\section*{Thermal plasmon dispersion and Landau damping}

\subsection*{Problem}

Model the conduction electrons of liquid sodium at $T=400$~K as a collisionless homogeneous gas with the free-electron mass $m$ in a rigid neutralising background. The density $n=25\ \mathrm{nm^{-3}}$ is an assumed parameter, so all results are the model's. Use the random-phase approximation (RPA) and SI units.

(a) Find the plasmon dispersion through order $q^4$ at any temperature.

(b) Find the Landau damping rate and its classical limit.

(c) Evaluate the plasmon energy, its thermal shift and its damping at $x=q/k_F=0.4$, $0.6$ and $0.8$.

\subsection*{Solution}

Notation: $E_k=\hbar^2k^2/2m$, $k_F=(3\pi^2n)^{1/3}$, $E_F=E_{k_F}$, $v_F=\hbar k_F/m$, $\omega_p^2=ne^2/\varepsilon_0m$, $\omega_q=\hbar q^2/2m$, $\theta=k_BT/E_F$, $\eta=\mu/k_BT$. The occupation is $f_k=1/(e^{E_k/k_BT-\eta}+1)$. The density fixes the chemical potential $\mu$:
\begin{equation}
I_{1/2}(\eta)=\tfrac23\theta^{-3/2},\qquad I_j(\eta)=\int_0^\infty\frac{s^j\,ds}{e^{s-\eta}+1}.
\end{equation}
Fields vary as $e^{-i\omega t}$. The plasmon is a zero of $\epsilon=1-e^2\chi_0/\varepsilon_0q^2$, with the Lindhard function
\begin{equation}
\chi_0=2\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}+i0}.
\end{equation}
Take $\mathbf q$ along $z$, put $\mathbf v=\hbar\mathbf k/m$, and shift $\mathbf k\to\mathbf k-\mathbf q$ in the second term:
\begin{equation}\label{eq:chi}
\chi_0=\frac2\hbar\int\frac{d^3k}{(2\pi)^3}f_k\left[\frac1{\omega-qv_z-\omega_q+i0}-\frac1{\omega-qv_z+\omega_q+i0}\right].
\end{equation}

\paragraph{(a) Dispersion.}
Combine the fractions and expand for $qv,\omega_q\ll\omega$. Brackets denote averages over $f_k$; isotropy gives $\langle v_z^2\rangle=\langle v^2\rangle/3$ and $\langle v_z^4\rangle=\langle v^4\rangle/5$. Then
\begin{equation}
\begin{aligned}
\mathrm{Re}\,\epsilon&=1-\left\langle\frac{\omega_p^2}{(\omega-qv_z)^2-\omega_q^2}\right\rangle\\
&=1-\frac{\omega_p^2}{\omega^2}\left[1+\frac{q^2\langle v^2\rangle+\omega_q^2}{\omega^2}+\frac{q^4\langle v^4\rangle}{\omega^4}+O(q^6)\right].
\end{aligned}
\end{equation}
Solve $\mathrm{Re}\,\epsilon=0$ by iteration from $\omega=\omega_p$:
\begin{equation}\label{eq:disp}
\omega^2=\omega_p^2+\langle v^2\rangle q^2+\frac{\hbar^2q^4}{4m^2}+\frac{\langle v^4\rangle-\langle v^2\rangle^2}{\omega_p^2}\,q^4+O(q^6),
\end{equation}
\begin{equation}
\langle v^2\rangle=\frac{2k_BT}{m}\frac{I_{3/2}}{I_{1/2}},\qquad
\langle v^4\rangle=\left(\frac{2k_BT}{m}\right)^2\frac{I_{5/2}}{I_{1/2}}.
\end{equation}
For $e^\eta\ll1$, $I_j=\Gamma(j+1)e^\eta$ and $\langle v^2\rangle=3k_BT/m$. For $\theta\ll1$, the Sommerfeld expansion gives, to relative order $\theta^2$,
\begin{equation}\label{eq:somm}
\eta=\frac1\theta-\frac{\pi^2\theta}{12},\quad
\langle v^2\rangle=\frac35v_F^2\left(1+\frac{5\pi^2\theta^2}{12}\right),\quad
\langle v^4\rangle=\frac37v_F^4\left(1+\frac{7\pi^2\theta^2}{6}\right).
\end{equation}

\paragraph{(b) Damping.}
The poles in \eqref{eq:chi} give delta functions that fix $k_z=k_F\nu_\mp$, each with Jacobian $m/\hbar q$, where
\begin{equation}
\nu_\pm=\frac{\omega}{qv_F}\pm\frac{q}{2k_F}.
\end{equation}
The transverse integral is $\int d^2k_\perp f_k=(2\pi mk_BT/\hbar^2)\ln(1+e^{\eta-\nu_\mp^2/\theta})$. Hence
\begin{equation}\label{eq:im}
\mathrm{Im}\,\chi_0=-\frac{m^2k_BT}{2\pi\hbar^4q}\ln\frac{1+e^{\eta-\nu_-^2/\theta}}{1+e^{\eta-\nu_+^2/\theta}}.
\end{equation}
Write the complex zero as $\omega-i\gamma$, so that the amplitude decays as $e^{-\gamma t}$. For weak damping, to first order in $\gamma$,
\begin{equation}\label{eq:rate}
\gamma=\frac{\mathrm{Im}\,\epsilon}{\partial\,\mathrm{Re}\,\epsilon/\partial\omega}\quad\text{at }\mathrm{Re}\,\epsilon=0.
\end{equation}

Classical limit: $e^\eta=(n/2)(2\pi\hbar^2/mk_BT)^{3/2}\ll1$. The logarithm in \eqref{eq:im} becomes
\begin{equation}
2e^\eta\sinh\frac{\hbar\omega}{2k_BT}\,\exp\left(-\frac{m\omega^2}{2q^2k_BT}-\frac{\hbar^2q^2}{8mk_BT}\right).
\end{equation}
Take also $\hbar\omega_p\ll k_BT$ and $q\ll\kappa_D$, with $\kappa_D^2=m\omega_p^2/k_BT$. Then the sinh is linear, the second term of the exponent drops out, and $\partial\,\mathrm{Re}\,\epsilon/\partial\omega=2/\omega_p$. Put $\omega=\omega_p$ in the prefactor and $\omega^2=\omega_p^2+3k_BTq^2/m$ in the exponent:
\begin{equation}\label{eq:cl}
\gamma=\sqrt{\frac\pi8}\,\omega_p\left(\frac{\kappa_D}{q}\right)^3\exp\left(-\frac{\kappa_D^2}{2q^2}-\frac32\right).
\end{equation}

\paragraph{(c) Numbers.}
The data give $k_F=9.05\ \mathrm{nm^{-1}}$, $E_F=3.12$~eV, $\hbar\omega_p=5.871$~eV and $k_BT=34.5$~meV. Thus $\theta=0.0111$, $\eta=90.4$ and $\hbar\omega_p/k_BT=170$. The premises of \eqref{eq:cl} are not met; those of \eqref{eq:somm} are. Temperature raises $\langle v^2\rangle$ by $0.050$\,\%. At $x=0.4$ the four terms of \eqref{eq:disp} are
\begin{equation}
(\hbar\omega)^2=(34.47+3.73+0.25+0.08)\ \mathrm{eV^2}.
\end{equation}

The rate depends exponentially on $\omega^2$, so evaluate it at the root of $\mathrm{Re}\,\epsilon$ without expanding in $q$. Angular integration of \eqref{eq:chi}, with $y=k/k_F$, gives
\begin{equation}\label{eq:re}
\mathrm{Re}\,\epsilon=1-\frac{A}{x^3}\left[g(\nu_-)-g(\nu_+)\right],\qquad
g(\nu)=\int_0^\infty y\,f_k\ln\left|\frac{\nu+y}{\nu-y}\right|dy,
\end{equation}
where $A=\frac38(\hbar\omega_p/E_F)^2=1.33$. Define $\Delta=\nu_-^2/\theta-\eta$. For $\Delta\gg1$ the logarithmic singularity lies outside the thermal edge of $f_k$, and the Sommerfeld expansion at fixed density yields
\begin{equation}
g(\nu)=\nu+\frac{1-\nu^2}{2}L+\frac{\pi^2\theta^2}{24}\left(\frac{2\nu}{\nu^2-1}-L\right),\qquad L=\ln\frac{\nu+1}{\nu-1}.
\end{equation}
Under the same condition \eqref{eq:im} gives
\begin{equation}\label{eq:deg}
\mathrm{Im}\,\epsilon=\frac{\pi\theta A}{2x^3}\,e^{-\Delta}\left(1-e^{-\hbar\omega/k_BT}\right).
\end{equation}
Find the zero of \eqref{eq:re} numerically, at $T$ and at $\theta=0$; the difference in $\hbar\omega$ is the thermal shift.

\begin{center}
\begin{tabular}{cccccc}
\hline
$x$ & $\hbar\omega$, series (eV) & $\hbar\omega$, root (eV) & shift (meV) & $\Delta$ & $\log_{10}(\gamma/\omega_p)$\\
\hline
$0.4$ & $6.207$ & $6.210$ & $0.18$ & $384$ & $-167.5$\\
$0.6$ & $6.673$ & $6.707$ & $0.47$ & $111$ & $-49.6$\\
$0.8$ & $7.391$ & $7.589$ & $1.4$ & $23.3$ & $-11.9$\\
\hline
\end{tabular}
\end{center}

Each row satisfies $\Delta\gg1$ and $\gamma\ll\omega_p$. In the last row $\mathrm{Im}\,\epsilon=3.4 \times 10^{-12}$ and $\partial\,\mathrm{Re}\,\epsilon/\partial(\hbar\omega)=0.518\ \mathrm{eV^{-1}}$, so \eqref{eq:rate} gives
\begin{equation}
\hbar\gamma=6.6 \times 10^{-12}\ \mathrm{eV},\qquad \gamma=1.0 \times 10^{4}\ \mathrm{s^{-1}}.
\end{equation}

The slowest electron that can absorb the plasmon has $k_z=k_F\nu_-$ and $k_\perp=0$, and lies $k_BT\Delta$ above $\mu$. By \eqref{eq:deg} the damping is proportional to its occupation $e^{-\Delta}$. This activation energy falls from $13.2$~eV at $x=0.4$ to $0.803$~eV at $x=0.8$, which produces the steep rise of $\gamma$ with $q$.

The activation energy falls because the plasmon closes in on the edge of the electron–hole continuum, $\hbar\omega=E_F(x^2+2x)$, where $\nu_-=1$ and an electron on the Fermi surface can absorb it. The figure shows this edge with the root of \eqref{eq:re} and the series \eqref{eq:disp} at $T=400$~K and $n=25\ \mathrm{nm^{-3}}$. The series drops below the root as the edge comes near, by $0.20$~eV at $x=0.8$.

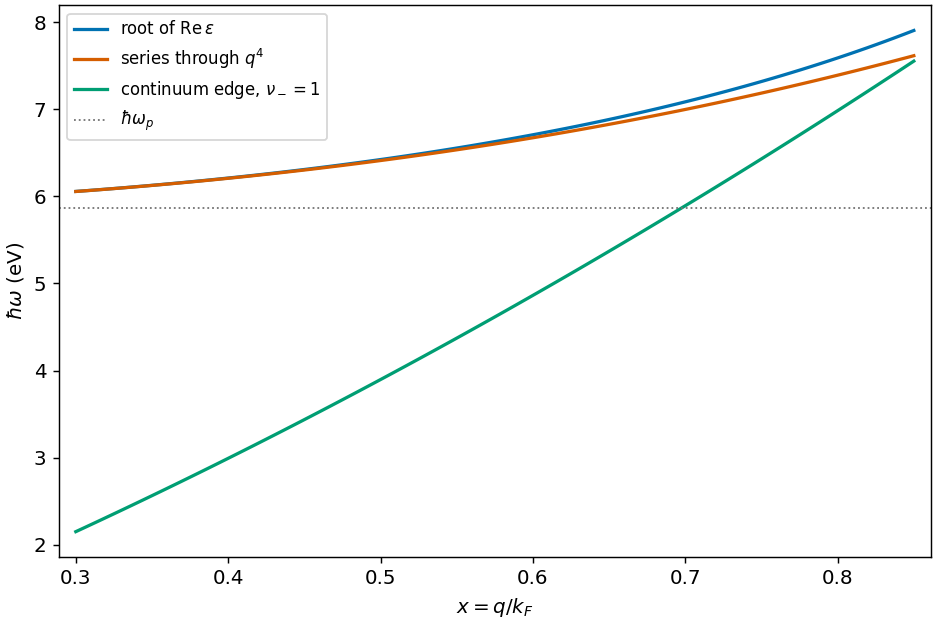

